# Speed of a receding crystal–melt front in a phase-field model

## Problem

A phase-change material is described by a phase field $p(\mathbf r,t)$, with $p=1$ in the crystal and $p=0$ in the melt. Its free energy is

$$F=\int\left[\frac{\varepsilon^2}{2}|\nabla p|^2+f(p)\right]dV,\qquad f(p)=Wp^2(1-p)^2-g\,h(p),\qquad h(p)=p^2(3-2p),\tag{1}$$

and the field relaxes along the functional derivative of $F$:

$$\frac{\partial p}{\partial t}=-M\,\frac{\delta F}{\delta p}.\tag{2}$$

The constants $\varepsilon$, $W$ and $M$ are positive and independent of temperature. Since $f(0)=0$ and $f(1)=-g$, the driving force $g$ is the free-energy density of the melt minus that of the crystal.

The two phases have the same density and composition. The enthalpy of the melt exceeds that of the crystal by a constant $L$ per unit volume, and its entropy by the constant $L/T_m$, where $T_m$ is the melting temperature. A thermostat keeps the temperature $T$ uniform and supplies the latent heat. The medium is unbounded and free of thermal noise. A planar front separates the crystal, at $x\to-\infty$, from the melt, at $x\to+\infty$. With this orientation a velocity $v>0$ means growth of the crystal and $v<0$ means that it recedes.

The model stands for a Ge₂Sb₂Te₅ front held slightly above melting. Its five material parameters are assumed round values, so every numerical result belongs to the model and is not a property of the compound.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Gradient coefficient | $\varepsilon^2$ | 2 × 10⁻¹⁰ J/m | assumed |
| Double-well coefficient | $W$ | 4 × 10⁸ J/m³ | assumed |
| Phase-field mobility | $M$ | 40 m³/(J s) | assumed |
| Latent heat per volume | $L$ | 6 × 10⁸ J/m³ | assumed |
| Melting temperature | $T_m$ | 900 K | assumed |
| Temperature of the front | $T$ | 915 K | given |
| Distance to be travelled | $d$ | 30 nm | given |

**(a)** Find the driving force and the range of temperature in which crystal and melt are both local minima of $f$.

**(b)** Find the profile, width and velocity of a steadily moving front, and the time in which it travels the distance $d$. Repeat for 901 K, 905 K and 930 K.

**(c)** Show that, in the range found in (a), no steady front with $\partial p/\partial x<0$ has a different velocity.

**(d)** Find the interface energy of the moving front, with the dividing surface placed at $p=1/2$.

**(e)** Find the free energy dissipated and the heat absorbed per unit area and time.

## Result

The driving force is

$$g=L\,\frac{T_m-T}{T_m}.\tag{3}$$

Both phases are local minima of $f$ for $|g|<W/3$. In this range the steady front with $\partial p/\partial x<0$ is unique up to a translation, and it is

$$p(x,t)=\frac12\left[1-\tanh\frac{x-vt}{2\delta}\right].\tag{4}$$

Its width parameter $\delta$, velocity $v$ and interface energy $\sigma$ are

$$\delta=\frac{\varepsilon}{\sqrt{2W}},\qquad v=6M\delta g,\qquad \sigma=\frac{\varepsilon^2}{6\delta}.\tag{5}$$

The derivation makes no expansion in $g$: the velocity is proportional to the driving force throughout the range, while $\delta$ and $\sigma$ do not depend on it.

The front keeps the same shape at every temperature, as the plot of the profile (4) shows for $t=0$ and for the four temperatures of the problem at $t$ = 12.5 ns, all with $\delta$ = 0.500 nm. Its displacement into the crystal, on the left, is proportional to the superheating $T-T_m$ and grows from 1.0 nm at 901 K to 30 nm at 930 K.

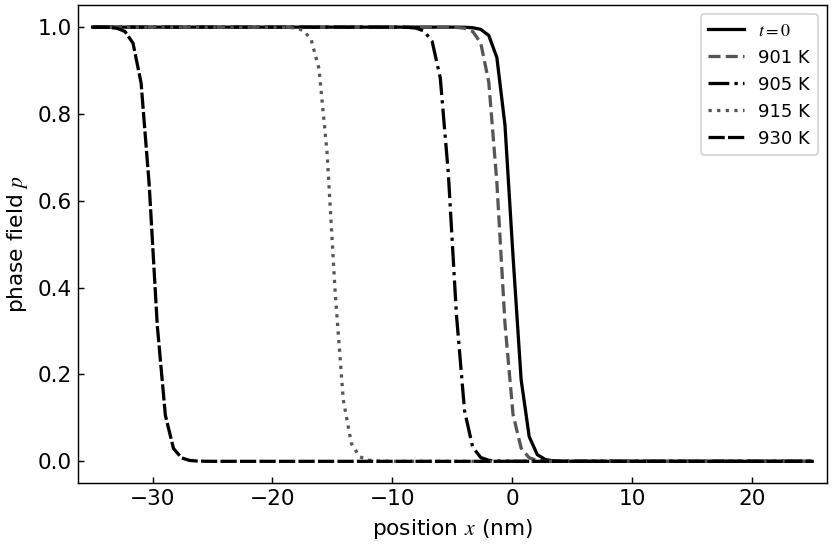

For the model at 915 K, $\delta$ = 0.500 nm, $\sigma$ = 0.0667 J/m² and $v$ = −1.20 m/s. The crystal recedes by 30 nm in 25 ns.

## Solution

### Equation of motion

Change $p$ by a small amount $\eta(\mathbf r)$ that vanishes outside a bounded region. To first order in $\eta$, and after one integration by parts, $F$ changes by

$$\int\left[\varepsilon^2\nabla p\cdot\nabla\eta+f'(p)\,\eta\right]dV=\int\left[-\varepsilon^2\nabla^2p+f'(p)\right]\eta\,dV .$$

The bracket on the right is the functional derivative. For a field that depends on $x$ and $t$, equation (2) becomes

$$\frac1M\frac{\partial p}{\partial t}=\varepsilon^2\frac{\partial^2p}{\partial x^2}-f'(p).\tag{6}$$

The field is dimensionless, so each term has the unit J/m³ when $M$ is in m³/(J s) and $\varepsilon^2$ in J/m. The derivative of $p^2(1-p)^2$ is $2p(1-p)(1-2p)$ and that of $h$ is $6p(1-p)$. Hence

$$f'(p)=2p(1-p)\left[W(1-2p)-3g\right].\tag{7}$$

### (a) Driving force and range of temperature

The free-energy difference is the enthalpy difference minus $T$ times the entropy difference, $g=L-TL/T_m$, which is equation (3). With a superheating $T-T_m$ of 15 K,

$g$ = −(6 × 10⁸ J/m³) × (15 K)/(900 K) = −1.00 × 10⁷ J/m³.

The negative sign means that the melt has the lower free energy.

By equation (7), $f$ is stationary at $p=0$, at $p=1$ and at

$$p_*=\frac12\left(1-\frac{3g}{W}\right).$$

The values of $p$ that represent the two phases therefore do not shift with temperature. The curvatures there are

$$f''(0)=2W-6g,\qquad f''(1)=2W+6g.\tag{8}$$

Both are positive when $|g|<W/3$, and then $p_*$ lies between 0 and 1 and is the maximum that separates the two minima. At $g=-W/3$ this maximum merges with the crystal minimum, and at $g=W/3$ with the melt minimum. By equation (3) the condition on the temperature is

$$|T-T_m|<\frac{WT_m}{3L}.$$

The half-width of this range is (4 × 10⁸ J/m³) × (900 K)/(3 × 6 × 10⁸ J/m³) = 200 K, so the model has two minima between 700 K and 1100 K.

At 915 K the ratio $3|g|/W$ is 0.0750, below 1, and $p_*$ = 0.5375. Writing equation (7) as $f'=4Wp(1-p)(p_*-p)$ and integrating from 1 to $p_*$ gives the barrier seen from the crystal:

$$f(p_*)-f(1)=\frac W3\,(1-p_*)^3(1+p_*).$$

Its value is 2.03 × 10⁷ J/m³. The uniform superheated crystal is thus metastable: it lies above the melt in free energy but is separated from it by a barrier.

### (b) Profile and velocity

A steady front depends on the single variable $\xi=x-vt$. A prime on $p$ denotes $d/d\xi$, and a prime on $f$ denotes $d/dp$ as before. Then $\partial p/\partial t=-vp'$, and equation (6) becomes

$$\varepsilon^2p''+\frac vM\,p'-f'(p)=0,\qquad p(-\infty)=1,\quad p(+\infty)=0.\tag{9}$$

Both parts of $f'$ contain the factor $p(1-p)$. This factor also appears in $p'$ and $p''$ if we seek a solution with

$$p'=-\frac{p(1-p)}{\delta},\qquad\text{so that}\qquad p''=-\frac{1-2p}{\delta}\,p'=\frac{p(1-p)(1-2p)}{\delta^2},\tag{10}$$

where $\delta$ is a positive length still to be found. Inserting equations (7) and (10) in equation (9) gives

$$p(1-p)\left[\left(\frac{\varepsilon^2}{\delta^2}-2W\right)(1-2p)+\left(6g-\frac{v}{M\delta}\right)\right]=0.$$

The square bracket is a linear function of $p$, and it vanishes for every $p$ between 0 and 1 if and only if both of its coefficients vanish:

$$\frac{\varepsilon^2}{\delta^2}=2W,\qquad \frac{v}{M\delta}=6g.$$

These are the first two formulas of (5). The first balances the gradient term against the double well and fixes the width. The second balances the rate of change of the field against the driving force and fixes the velocity.

Separating the variables in equation (10), with $p=1/2$ at $\xi=0$, gives

$$\xi=\delta\,\ln\frac{1-p}{p},\qquad p=\frac{1}{1+e^{\xi/\delta}}=\frac12\left[1-\tanh\frac{\xi}{2\delta}\right].$$

This is the profile (4), and it meets both boundary conditions of equation (9). The field falls from $9/10$ to $1/10$ over the distance $2\delta\ln 9$.

With the data of the problem,

$\delta^2=\varepsilon^2/(2W)$ = (2 × 10⁻¹⁰ J/m)/(2 × 4 × 10⁸ J/m³) = 2.50 × 10⁻¹⁹ m²,

so that $\delta$ = 0.500 nm and $2\delta\ln9$ = 2.20 nm. The velocity is

$v=6M\delta g$ = 6 × (40 m³/(J s)) × (5.00 × 10⁻¹⁰ m) × (−1.00 × 10⁷ J/m³) = −1.20 m/s.

The units of $M$ and $g$ combine to 1/s, and the length $\delta$ turns this rate into a velocity. Because $v$ is negative, the front moves toward $x\to-\infty$, into the crystal. It covers the distance $d$ in the time

$t_d=d/|v|$ = (3.00 × 10⁻⁸ m)/(1.20 m/s) = 25 ns.

Combining equations (3) and (5) gives the dependence on temperature:

$$v=-\mu\,(T-T_m),\qquad \mu=\frac{6M\delta L}{T_m}.\tag{11}$$

The kinetic coefficient of the model is $\mu$ = 0.0800 m/(s K). The front is at rest at $T_m$ and reverses its direction there. The four temperatures of the problem lie inside the range found in (a) and give the following values.

| $T$ (K) | $g$ (J/m³) | $v$ (m/s) | $t_d$ (ns) |
|---|---|---|---|
| 901 | −6.67 × 10⁵ | −0.0800 | 375 |
| 905 | −3.33 × 10⁶ | −0.400 | 75 |
| 915 | −1.00 × 10⁷ | −1.20 | 25 |
| 930 | −2.00 × 10⁷ | −2.40 | 12.5 |

### (c) Uniqueness of the velocity

Consider any solution of equation (9) with $p'<0$, without assuming equation (10). For $|g|<W/3$ both curvatures (8) are positive. The equation linearised about either phase then has one positive and one negative characteristic exponent, so both phases are saddle points in the $(p,p')$ plane. A front must approach them as $p\propto e^{-\lambda_0\xi}$ for $\xi\to+\infty$ and as $1-p\propto e^{\lambda_1\xi}$ for $\xi\to-\infty$. With $u=v/M$, the positive roots of the two characteristic equations are

$$\lambda_0=\frac{u+\sqrt{u^2+4\varepsilon^2f''(0)}}{2\varepsilon^2},\qquad \lambda_1=\frac{-u+\sqrt{u^2+4\varepsilon^2f''(1)}}{2\varepsilon^2}.\tag{12}$$

Each square root exceeds $|u|$. It follows that $\lambda_0$ increases with $v$ and $\lambda_1$ decreases with $v$. For the velocity (5) both equal $1/\delta$.

Since the front is monotonic, its steepness $y=-p'>0$ can be regarded as a function of $p$. Then $p''=y\,dy/dp$, and equation (9) reads

$$\frac{dy}{dp}=\frac{v}{M\varepsilon^2}+\frac{f'(p)}{\varepsilon^2y},\tag{13}$$

with $y/p\to\lambda_0$ as $p\to0$ and $y/(1-p)\to\lambda_1$ as $p\to1$.

Suppose that two fronts $y_a$ and $y_b$ exist with $v_a>v_b$. By equation (12), $y_a>y_b$ near $p=0$ and $y_a<y_b$ near $p=1$. There is therefore a first value of $p$ at which $y_a-y_b$ reaches zero from above, and its slope there is zero or negative. But where $y_a=y_b$, the last term of equation (13) is the same for both fronts, so

$$\frac{d(y_a-y_b)}{dp}=\frac{v_a-v_b}{M\varepsilon^2}>0.$$

This is a contradiction, and the velocity is unique. At that velocity a single trajectory enters the saddle point $p=0$ from the side $p>0$. The profile is therefore (4), up to a translation.

### (d) Interface energy

The interface energy is the free energy per unit area in excess of that of two uniform phases meeting at the dividing surface $\xi=0$. The reference density is $-g$ for $\xi<0$ and zero for $\xi>0$. With the unit step function $\Theta$,

$$\sigma=\int_{-\infty}^{\infty}\left[\frac{\varepsilon^2}{2}p'^2+Wp^2(1-p)^2\right]d\xi-g\int_{-\infty}^{\infty}\left[h(p)-\Theta(-\xi)\right]d\xi.\tag{14}$$

The profile obeys $p(-\xi)=1-p(\xi)$, and the function $h$ obeys $h(1-p)=1-h(p)$. The second integrand is thus odd in $\xi$, and its integral vanishes.

In the first integral, equation (10) and $\varepsilon^2=2W\delta^2$ make the two terms equal at every point, so their sum is $\varepsilon^2p'^2$. Changing the variable of integration to $p$ gives

$$\int_{-\infty}^{\infty}p'^2\,d\xi=\int_0^1\frac{p(1-p)}{\delta}\,dp=\frac{1}{6\delta}.\tag{15}$$

Hence $\sigma=\varepsilon^2/(6\delta)=W\delta/3$, the third formula of (5). With this dividing surface the moving front has the same interface energy as the front at rest. Its value is

$\sigma$ = (2 × 10⁻¹⁰ J/m)/(6 × 5.00 × 10⁻¹⁰ m) = 0.0667 J/m².

### (e) Dissipation and heat

Multiply equation (9) by $p'$ and integrate over $\xi$. The first term gives the difference of $\varepsilon^2p'^2/2$ between the two ends, which is zero. The integral of $f'(p)\,p'$ is $f(0)-f(1)=g$. What remains is

$$\frac vM\int_{-\infty}^{\infty}p'^2\,d\xi=g.\tag{16}$$

The integral is positive, so a steady front of any shape moves into the phase of higher free energy. Inserting equation (15) returns $v=6M\delta g$.

By equation (2), the free energy per unit area decreases at the rate

$$D=\frac1M\int_{-\infty}^{\infty}\left(\frac{\partial p}{\partial t}\right)^2dx=\frac{v^2}{M}\int_{-\infty}^{\infty}p'^2\,d\xi=gv,$$

where the last step uses equation (16). The dissipation thus equals the bulk free energy released by the volume that the front sweeps. For the receding front,

$D$ = (−1.00 × 10⁷ J/m³) × (−1.20 m/s) = 1.20 × 10⁷ W/m².

The profile moves without changing its shape, so the net change per unit area and time is the conversion of a volume $|v|$ of crystal into melt. The thermostat supplies the heat

$Q=L|v|$ = (6 × 10⁸ J/m³) × (1.20 m/s) = 7.20 × 10⁸ W/m².

Per unit area and time, the material gains the entropy $Q/T_m$ and the thermostat loses $Q/T$. The net production of entropy, multiplied by $T$, is

$$T\left(\frac{Q}{T_m}-\frac{Q}{T}\right)=L|v|\,\frac{T-T_m}{T_m}=gv=D.$$

The entropy balance therefore gives the same dissipation as the equation of motion. The ratio of dissipated free energy to absorbed heat is $D/Q=(T-T_m)/T_m$, which is 0.0167 for the model at 915 K.